Follow ion A as it is moved along $x$ towards ion B, through B's centre and out the other side. Each ion carries only its partial core, the rigid model density that a pseudopotential calculation adds to the valence density inside the exchange-correlation energy. Here both cores are Gaussians of width $\sigma=0.6$ bohr, holding 4 electrons on A and 2 on B. There are no valence electrons, and the functional is the local density approximation, unpolarized.

A plot of force against position pairs well with snapshots of the potential that causes the force. The link between the two panels is

$$F_x=-\int n_A\,\frac{\partial v_{xc}}{\partial x}\,d^3r ,$$

where $n_A$ is A's core density and $v_{xc}$ the exchange-correlation potential of both cores together. So take a numbered point in (a), find its curve in (b), and compare the two sides of the grey band, where most of A's core sits. Panel (b) travels with A, which puts B at distance $-X$ from the dotted line.

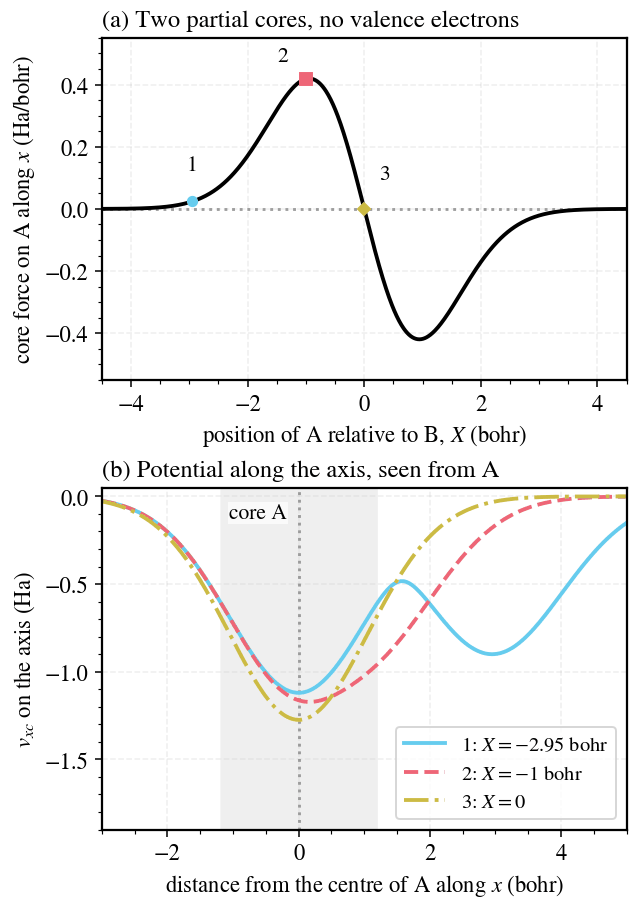

**Point 1: A approaches.** The solid blue curve has two wells, and the right-hand one is B. Inside the band, though, the curve is almost its own mirror image. A's core pulls equally hard on both flanks of the well it digs for itself, so that well gives no net force. B's well is deep, but hardly any of A's density reaches it.

**Point 2: the cores overlap.** The dashed curve is now lopsided, and its slope can be turned into a force. At the left and right edges of the band it reads about $-0.60$ and $-0.95$ Ha, a mean slope of $-0.35/2.4\approx-0.146$ Ha/bohr. Four electrons on that slope would feel $+0.58$ Ha/bohr.

Compare this with the height of the square in (a): the estimate is too large, because (b) shows only the axis. Off the axis, at distance $\rho$, both densities fall by the same factor $e^{-\rho^2/2\sigma^2}$. The exchange part of $v_{xc}$ goes as $n^{1/3}$, so it and its slope fall as $e^{-\rho^2/6\sigma^2}$. Averaged over A's core, this gives

$$\frac{1}{1+\tfrac13}=\frac34 ,$$

and the estimate becomes $0.44$ Ha/bohr. Check the square again.

**Point 3: A sits on B.** Of the three curves, the dash-dotted one is the deepest at A's centre. Its symmetry tells you the force before you look at (a).

**Beyond B.** Sketch the curve for $X=+1$ bohr by reflecting the dashed one in the dotted line. The slope across the band changes sign, and so does the force: A is pulled back. This part of the force therefore draws the cores together from either side. In a full calculation the electrostatic forces and the valence electrons' share of $v_{xc}$ also act, so the zero at point 3 is no prediction of where real ions would rest.